# Broadening of half-order beams by random antiphase walls

A reconstruction that doubles the period $b$ of a surface can sit on the substrate in two registries, displaced from each other by $b$. A boundary between regions of opposite registry is an **antiphase wall**.

## 1. Premises and conventions

A row of $N$ cells lies along $x$, at positions $x_n=nb$ with $n=0,\dots,N-1$. The spacing $b$ is the period of the *unreconstructed* surface, so the ordered superstructure has period $2b$.

The incident and scattered wave vectors are $\mathbf k$ and $\mathbf k'$. The $x$ component of the scattering vector $\mathbf k'-\mathbf k$ is $K$. With $h$ an integer:

- integer orders lie at $K=2\pi h/b$;
- half orders lie at $K=(2h+1)\pi/b$.

The distance from the centre of a half-order beam, and its dimensionless form, are

$$Q=K-\frac{(2h+1)\pi}{b},\qquad \theta=Qb .$$

"Half-width" means the half-width at half maximum, with the height counted from zero intensity.

**P1. Single elastic scattering.** A plane wave illuminates all $N$ cells coherently. If cell $n$ has scattering amplitude $F_n$, the far-field amplitude is

$$A(K)=\sum_{n=0}^{N-1}F_n\,e^{-iKnb}. \tag{1}$$

**P2. Two states per cell.** Each cell is in a state $\sigma_n=+1$ or $-1$, with amplitude $F_+$ or $F_-$. These amplitudes may depend on the scattering vector, but not on the states of other cells. Inside a domain the states alternate. At a wall two neighbouring cells have the same state. A wall neither moves the cell positions $x_n$ nor adds an amplitude of its own.

**P3. Independent walls.** Each of the $N-1$ cell boundaries carries a wall with probability $p$, independently of the others, with $0<p<1/2$. The state of the first cell is $+1$ or $-1$ with equal probability, independently of the walls.

**P4. Averaging.** The walls are at rest during a scattering event. The recorded intensity is the average $I=\langle|A|^2\rangle$ over the configurations of P3.

## 2. Splitting the amplitude

Define the registry sign $s_n$ by

$$\sigma_n=(-1)^n s_n .$$

Alternating states give a constant $s_n$. Equal neighbouring states give $s_{n+1}=-s_n$. Hence $s_n$ is constant within a domain and reverses at each wall.

Introduce the mean and the half-difference of the two cell amplitudes,

$$F_0=\tfrac12(F_++F_-),\qquad F_1=\tfrac12(F_+-F_-).$$

Then $F_\pm=F_0\pm F_1$, and by P2

$$F_n=F_0+F_1(-1)^n s_n . \tag{2}$$

Insert (2) in (1). Because $e^{-i(2h+1)\pi n}=(-1)^n$, the alternating factor moves the origin of $K$ to a half order:

$$(-1)^n e^{-iKnb}=e^{-in\theta}.$$

The amplitude becomes

$$A=F_0\,G+F_1\,H,\qquad G=\sum_{n=0}^{N-1}e^{-iKnb},\qquad H=\sum_{n=0}^{N-1}s_n\,e^{-in\theta}. \tag{3}$$

The sum $G$ is the same for all configurations. The whole dependence on the walls is in $H$. A different choice of $h$ changes $\theta$ by a multiple of $2\pi$ and leaves $H$ unchanged, so one calculation covers all half orders.

**Displacement model.** One realisation of P2 has one atom of scattering amplitude $f$ per cell, at position $nb+\sigma_n u$ with $0<u<b/2$. Within a domain the neighbour distances alternate between $b-2u$ and $b+2u$: the atoms form dimers. Here $F_\pm=f\,e^{\mp iKu}$, so that

$$F_0=f\cos Ku,\qquad F_1=-if\sin Ku . \tag{4}$$

## 3. Statistics of the registry sign

Assign to the boundary between cells $n$ and $n+1$ the variable $t_n=s_ns_{n+1}$. It equals $-1$ at a wall and $+1$ otherwise. By P3 the $t_n$ are independent, with mean

$$\langle t_n\rangle=(1-p)(+1)+p\,(-1)=1-2p\equiv r,\qquad 0<r<1 .$$

**Mean sign.** Since $s_n=s_0\,t_0t_1\cdots t_{n-1}$, and $s_0$ has zero mean and is independent of the $t_n$,

$$\langle s_n\rangle=0 . \tag{5}$$

**Pair correlation.** For $l>0$ multiply the $l$ boundary variables between cells $n$ and $n+l$. Each intermediate sign occurs twice and squares to 1:

$$t_n t_{n+1}\cdots t_{n+l-1}=s_n s_{n+l}.$$

The mean of a product of independent variables is the product of their means. The correlation is symmetric in the two cells and equals 1 for $l=0$. Therefore

$$\langle s_n s_m\rangle=r^{|n-m|}. \tag{6}$$

Counting walls gives the same result. A stretch of $l$ boundaries holds $j$ walls with binomial probability, and $j$ walls give the sign $(-1)^j$:

$$\sum_{j=0}^{l}\binom lj(-p)^j(1-p)^{l-j}=(1-2p)^l .$$

**Two lengths.** Write (6) as $e^{-|x_n-x_m|/\xi}$. This defines the correlation length

$$\xi=\frac b\kappa,\qquad \kappa=-\ln(1-2p)=2p+2p^2+\tfrac83p^3+O(p^4). \tag{7}$$

On an unbounded row, a domain that starts at a given wall has $L$ cells if the next $L-1$ boundaries are free and the following one carries a wall. This has probability $p(1-p)^{L-1}$. The derivative of the geometric series gives $\sum_{L\ge1}Lq^{L-1}=(1-q)^{-2}$ for $|q|<1$. With $q=1-p$, the mean domain length is

$$\Lambda=b\sum_{L=1}^{\infty}L\,p\,(1-p)^{L-1}=\frac bp . \tag{8}$$

By (7) and (8), $\xi/\Lambda\to1/2$ as $p\to0$. The factor 2 arises because a wall changes the product $s_ns_m$ from $+1$ to $-1$, that is, by 2.

## 4. The averaged intensity

Square (3) and average according to P4:

$$I=|F_0|^2|G|^2+|F_1|^2\langle|H|^2\rangle+2\,\mathrm{Re}\!\left[F_0^*F_1\,G^*\langle H\rangle\right].$$

By (5), $\langle H\rangle=0$, so the cross term vanishes.

The sum $G$ is a finite geometric series, $G=(1-e^{-iNKb})/(1-e^{-iKb})$. Using $|1-e^{-i\alpha}|^2=4\sin^2(\alpha/2)$ in numerator and denominator gives the Laue function

$$\mathcal L_N(Kb)\equiv|G|^2=\frac{\sin^2(NKb/2)}{\sin^2(Kb/2)} . \tag{9}$$

Define the profile per cell, $S_N=\langle|H|^2\rangle/N$. The intensity is then a sum of two terms:

$$I(K)=|F_0|^2\,\mathcal L_N(Kb)+N\,|F_1|^2\,S_N(\theta). \tag{10}$$

Heights and widths of "the profile" below refer to $S_N$, that is, to the second term of (10) divided by $N|F_1|^2$.

Write out $|H|^2$ as a double sum and use (6):

$$S_N(\theta)=\frac1N\sum_{n=0}^{N-1}\sum_{m=0}^{N-1}r^{|n-m|}\,e^{-i(n-m)\theta}.$$

There are $N-|l|$ pairs with $n-m=l$. The terms with $l$ and $-l$ are complex conjugates. Hence

$$S_N(\theta)=1+2\sum_{l=1}^{N-1}\Big(1-\frac lN\Big)r^l\cos l\theta . \tag{11}$$

## 5. Summing the series

Put $z=re^{i\theta}$, so that $r^l\cos l\theta=\mathrm{Re}\,z^l$ and $|z|=r<1$. Then $S_N=1+(2/N)\,\mathrm{Re}\,T$, with

$$T=\sum_{l=1}^{N-1}(N-l)\,z^l .$$

Multiply by $1-z$. The coefficient of $z$ is $N-1$, and each power from $z^2$ to $z^N$ has coefficient $-1$:

$$(1-z)\,T=Nz-\sum_{l=1}^{N}z^l=Nz-\frac{z\,(1-z^N)}{1-z}.$$

Divide by $1-z$ and use $1+2z/(1-z)=(1+z)/(1-z)$:

$$S_N=\mathrm{Re}\,\frac{1+z}{1-z}-\frac2N\,\mathrm{Re}\,\frac{z\,(1-z^N)}{(1-z)^2}. \tag{12}$$

In the first term multiply numerator and denominator by $1-z^*$. The numerator becomes $1-|z|^2+(z-z^*)$, whose real part is $1-r^2$. The denominator becomes $|1-z|^2=1+r^2-2r\cos\theta$. The second term of (12) vanishes as $N\to\infty$ at fixed $p$. The limit is the **half-order profile**

$$\boxed{\,S=\frac{1-r^2}{1+r^2-2r\cos Qb},\qquad r=1-2p\,} \tag{13}$$

**Finite rows.** Bound the second term of (12) by its modulus, with $|1-z^N|\le1+r^N<2$ and $1/|1-z|^2=S/(1-r^2)$:

$$|S_N-S|<\frac{4r}{N(1-r^2)}\,S .$$

Now $1-r^2=4p(1-p)$ and $r<1-p$. At every $Q$, therefore,

$$\frac{|S_N-S|}{S}<\frac1{Np}. \tag{14}$$

The mean number of walls in the row is $(N-1)p$. So (13) describes a finite row when the row holds many walls, $Np\gg1$.

In the opposite limit, $p\to0$ at fixed $N$, all signs are equal and $S_N\to\mathcal L_N(\theta)/N$. The half orders then have the same shape as the Laue peaks (9), with height $S_N(0)=N$.

## 6. Height, area and width

Insert $\cos\theta=1-2\sin^2(\theta/2)$ in (13). The denominator becomes $(1-r)^2+4r\sin^2(\theta/2)$. With $1-r=2p$, a factor 4 cancels:

$$S(\theta)=\frac{p\,(1-p)}{p^2+(1-2p)\sin^2(\theta/2)} . \tag{15}$$

The profile is even, has period $2\pi$, and falls monotonically from $\theta=0$ to $\theta=\pi$.

**Height.** The maximum lies at the half order and the minimum at the neighbouring integer orders:

$$S(0)=\frac{1-p}{p},\qquad S(\pi)=\frac{p}{1-p}. \tag{16}$$

As $p\to1/2$ both tend to 1. The signs become uncorrelated and the profile becomes flat.

**Area.** Integrate (11) over one period. Each cosine integrates to zero, which leaves

$$\frac1{2\pi}\int_{-\pi}^{\pi}S_N(\theta)\,d\theta=1 \tag{17}$$

for all $N$ and $p$. By (14) the same holds for $S$. Walls redistribute the profile within the period and conserve its area.

**Half-width.** By (15), $S$ has fallen to $S(0)/2$ when the two terms in the denominator are equal. Call this point $Q=\Gamma$:

$$(1-2p)\sin^2\frac{\Gamma b}{2}=p^2 .$$

Solving for $\Gamma$,

$$\boxed{\,\Gamma=\frac2b\arcsin\frac{p}{\sqrt{1-2p}}\,} \tag{18}$$

A solution exists if $p^2\le1-2p$, that is, for $p\le\sqrt2-1$. For larger $p$ the minimum in (16) exceeds half the maximum.

For small $p$ expand the argument, $v=p\,(1-2p)^{-1/2}=p+p^2+\tfrac32p^3+O(p^4)$, and use $\arcsin v=v+v^3/6+O(v^5)$:

$$\Gamma b=2p+2p^2+\tfrac{10}{3}p^3+O(p^4). \tag{19}$$

To leading order,

$$\Gamma\simeq\frac{2p}{b}=\frac2\Lambda , \tag{20}$$

and the relative correction is $p+O(p^2)$. The full width at half maximum is $2\Gamma\simeq4p/b$. Subtracting (7) from (19) gives $\Gamma b-\kappa=\tfrac23p^3+O(p^4)$. Thus $\Gamma$ and $1/\xi$ agree through second order in $p$.

**Wall probability from the width.** Put $w=\sin(\Gamma b/2)$. The half-maximum condition is the quadratic $p^2+2w^2p-w^2=0$. Its positive root is

$$p=w\left(\sqrt{1+w^2}-w\right). \tag{21}$$

**Line shape.** For $N\to\infty$, (11) reads $S=\sum_l e^{-\kappa|l|}e^{-il\theta}$, summed over all integers $l$. The function $e^{-\kappa|y|}$ has the Fourier transform

$$\int_{-\infty}^{\infty}e^{-\kappa|y|}e^{-i\theta y}\,dy=\frac1{\kappa+i\theta}+\frac1{\kappa-i\theta}=\frac{2\kappa}{\kappa^2+\theta^2}.$$

The function is continuous and decays exponentially, and its transform decays as $\theta^{-2}$. The Poisson summation formula therefore applies:

$$S(\theta)=\sum_{j=-\infty}^{\infty}\frac{2\kappa}{\kappa^2+(\theta-2\pi j)^2}. \tag{22}$$

The profile is a sum of Lorentzians, one centred on each half order, each of half-width $\kappa/b=1/\xi$ in $Q$.

## 7. The integer orders stay sharp

The first term of (10) does not contain $p$. Near an integer order write $Kb=2\pi h+\varepsilon$. Then (9) becomes

$$\mathcal L_N=\frac{\sin^2(N\varepsilon/2)}{\sin^2(\varepsilon/2)},$$

with height $N^2$ at $\varepsilon=0$ and first zeros at $\varepsilon=\pm2\pi/N$.

Set $y=N\varepsilon/2$. At fixed $y$ and large $N$, $\mathcal L_N/N^2\to(\sin y/y)^2$. Let $y_0$ be the root of $\sin y/y=1/\sqrt2$ between 0 and $\pi$; numerically $y_0$ = 1.392. The half-width of an integer order is then

$$\Gamma_{\rm int}\simeq\frac{2y_0}{Nb}. \tag{23}$$

It is set by the length of the row and tends to zero as $N\to\infty$, whereas (18) does not depend on $N$.

The difference follows from the phase of a registry shift. Translating a domain by $b$ multiplies its amplitude by $e^{-iKb}$. This factor is $+1$ at an integer order, so the two registries scatter in phase. It is $-1$ at a half order, so they scatter in antiphase.

Under an integer order the walls leave a background, set by the minimum $S(\pi)$ of the profile. For $Np\gg1$ and $F_0\ne0$, (10) and (16) give the ratio of this background to the sharp peak:

$$\beta=\frac{N|F_1|^2S(\pi)}{N^2|F_0|^2}=\left|\frac{F_1}{F_0}\right|^2\frac{p}{N(1-p)} . \tag{24}$$

## 8. Walls counted per doubled cell

In P3 the probability $p$ refers to boundaries a distance $b$ apart. Consider instead walls restricted to the boundaries between doubled cells, a distance $2b$ apart, and occurring there independently with probability $P$, where $0<P<1/2$. Take $N$ even.

Cells $2j$ and $2j+1$ now share one sign $\tilde s_j$, and the sum $H$ in (3) factorises:

$$H=\left(1+e^{-i\theta}\right)\sum_{j=0}^{N/2-1}\tilde s_j\,e^{-2ij\theta}.$$

The prefactor has squared modulus $4\cos^2(\theta/2)$. The remaining sum is that of Sections 4 and 5, with $N$, $p$, $\theta$ replaced by $N/2$, $P$, $2\theta$. By (15) the profile per cell tends, for $NP\gg1$, to

$$\tilde S(\theta)=2\cos^2\frac\theta2\;\frac{P\,(1-P)}{P^2+(1-2P)\sin^2\theta}. \tag{25}$$

Put $\theta=Py$ and let $P\to0$ at fixed $y$. Then $\tilde S(\theta)/\tilde S(0)\to1/(1+y^2)$, and half maximum is reached at $y=1$:

$$\tilde\Gamma\simeq\frac Pb=\frac{2P}{2b}. \tag{26}$$

In both (20) and (26) the leading half-width is **twice the mean number of walls per unit length**, which is $p/b$ in one case and $P/2b$ in the other. The two descriptions give the same leading width when $P=2p$.

## 9. The width on a diffraction screen

Add two premises for reflection high-energy electron diffraction.

**P5. Straight walls.** The surface consists of $M\gg1$ identical rows, spaced by $d$ along the in-plane direction $Y$ perpendicular to $x$. The walls run straight across all rows.

**P6. Geometry.** The beam arrives at grazing angle $\phi$, with its projection on the surface along $Y$. A flat screen stands perpendicular to $Y$ at a distance $D$ in the far field. For the row this requires $D\gg(Nb)^2/\lambda$, where $\lambda=2\pi/k$ is the wavelength.

By P5 the amplitude (1) is multiplied by a geometric sum over rows, and the intensity (10) by $\mathcal L_M(K_Yd)$. The dependence on $K$ is unchanged. The intensity is concentrated where the transfer $K_Y$ is a multiple of $2\pi/d$. Take $K_Y=0$, the zeroth Laue zone.

For kinetic energy $E$ and electron rest mass $m_e$, the relativistic energy–momentum relation gives the wave number

$$k=\frac{\sqrt{E\,(E+2m_ec^2)}}{\hbar c}. \tag{27}$$

With the third axis along the outward normal, $\mathbf k=k\,(0,\cos\phi,-\sin\phi)$. The conditions $K_Y=0$ and $|\mathbf k'|=k$ fix

$$\mathbf k'=\left(K,\;k\cos\phi,\;\sqrt{k^2\sin^2\phi-K^2}\right).$$

This wave leaves the surface if $|K|<k\sin\phi$. It meets the screen at the lateral position

$$X=D\,\frac{k'_x}{k'_Y}=\frac{DK}{k\cos\phi}, \tag{28}$$

which is linear in $K$. The lateral spacing of the integer orders and the image of the half-width are

$$X_1=\frac{2\pi D}{b\,k\cos\phi},\qquad \Delta X=\frac{D\,\Gamma}{k\cos\phi}. \tag{29}$$

Their ratio is $\Delta X/X_1=\Gamma b/2\pi$, from which $D$, $k$ and $\phi$ have cancelled. Equation (21) with $w=\sin(\pi\,\Delta X/X_1)$ gives $p$ from this ratio, without knowledge of $b$. Here $\Delta X$ refers to the profile $S$. By (10) and (14) it is the half-width of the broad term on the screen, provided $Np\gg1$ and $|F_1|^2$ is nearly constant across the beam.

## 10. Numerical illustration: a model of Si(001) 2×1

Represent the doubled direction of a Si(001) 2×1 surface by the displacement model (4), under P1–P6. The wall probability is $p$ = 0.02 per boundary of the unreconstructed cell. The assumed model parameters are a spacing $b$ = 0.4 nm, a displacement $u$ = 0.05 nm and a coherently illuminated row of $N$ = 1000 cells. The results below belong to this model.

**Correlations.** The sign correlation per cell is $r$ = 0.96. The mean domain length (8) is $\Lambda$ = 20 nm. The correlation length (7) is $\xi$ = 9.80 nm.

**Height.** By (16) the profile has maximum $S(0)$ = 49 and minimum $S(\pi)$ = 0.0204. By (14) the finite row departs from (13) by less than 5.0 % at every $Q$. At the centre, (12) gives $S_N(0)$ = 47.80, a departure of 2.4 %. A row without walls has $S_N(0)=N$, so the walls reduce the half-order peak to 4.8 % of its ordered height.

**Width.** Equation (18) gives $\Gamma$ = 0.1021 nm⁻¹. The leading form (20) gives $2p/b$ = 0.1000 nm⁻¹, which is lower by 2.0 %. The inverse correlation length is $1/\xi$ = 0.1021 nm⁻¹.

**Shape.** The table compares the profile (15) with the single Lorentzian $j=0$ of (22).

| Position | $Q$ (nm⁻¹) | $S$ | Lorentzian $j=0$ |
|---|---|---|---|
| half order | 0 | 49.00 | 48.99 |
| $\Gamma$ | 0.102 | 24.50 | 24.49 |
| $2\Gamma$ | 0.204 | 9.803 | 9.796 |
| $5\Gamma$ | 0.510 | 1.891 | 1.884 |
| integer order | 7.85 | 0.0204 | 0.00827 |

At $5\Gamma$ the single Lorentzian falls short of $S$ by 0.36 %. At the integer order it supplies less than half of $S$; the term $j=1$ contributes equally there.

How do more walls change the profile, and how far does a single Lorentzian describe it? The figure shows (15) on logarithmic axes out to the integer order, at fixed $b$ = 0.4 nm, for $p$ = 0.02 and two larger wall probabilities, together with the Lorentzian $j=0$ for $p$ = 0.02. More walls lower the maximum, widen the peak and raise the background at the integer order; the Lorentzian follows its profile far beyond $\Gamma$ and falls visibly below it only as the integer order is approached.

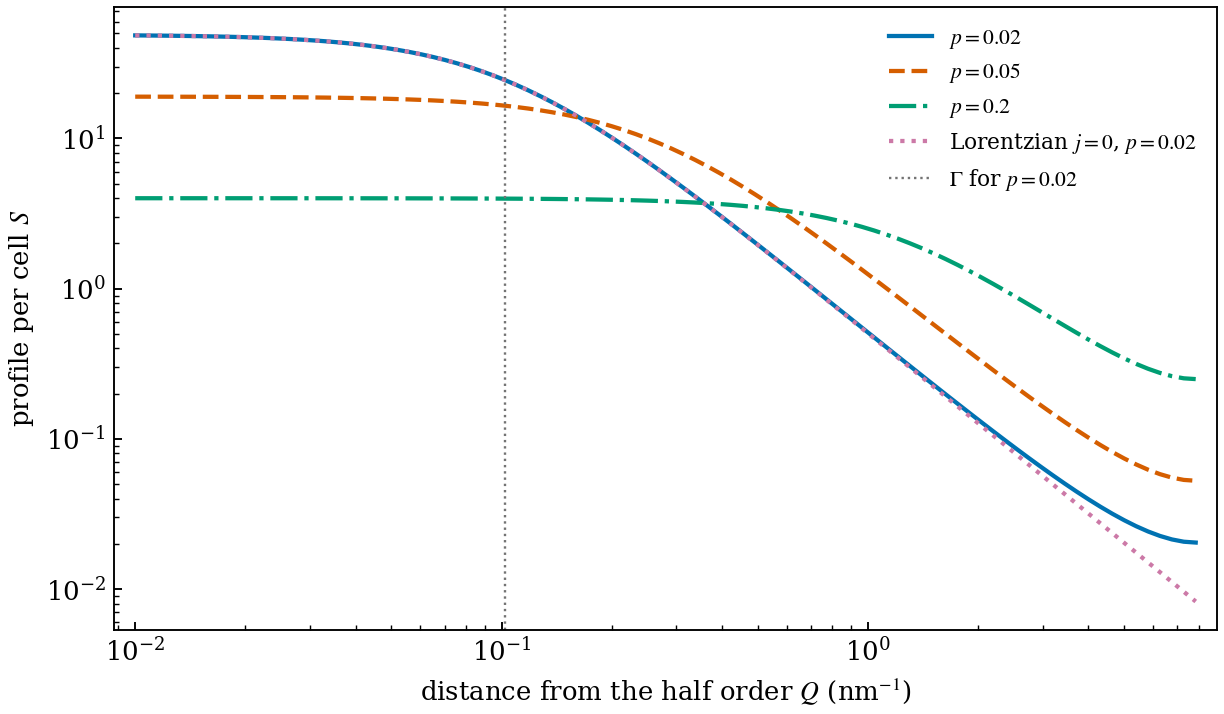

**Integer orders.** Equation (23) gives $\Gamma_{\rm int}$ = 0.00696 nm⁻¹. At the first integer order, (4) gives $|F_1/F_0|^2=\tan^2(2\pi u/b)$, and the relative background (24) is $\beta$ = 2.0 × 10⁻⁵.

**On the screen.** Take $E$ = 10 keV, $\phi$ = 0.05 rad and $D$ = 300 mm. Then (27) gives $k$ = 515 nm⁻¹, and $k\sin\phi$ = 25.7 nm⁻¹. This exceeds $2\pi/b$ = 15.7 nm⁻¹, so both the first half order and the first integer order leave the surface. The length $(Nb)^2/\lambda$ = 13 mm in P6 is less than a tenth of $D$.

By (29) the integer orders are spaced laterally by $X_1$ = 9.16 mm. The half order lies laterally midway between them, and the half-width of its profile maps to $\Delta X$ = 0.0596 mm. The ratio $\Delta X/X_1$ = 0.00650, inserted in (21), returns $p$ = 0.0200. In $K$, the half-widths of the half-order profile and of the integer orders have the ratio $\Gamma/\Gamma_{\rm int}$ = 15.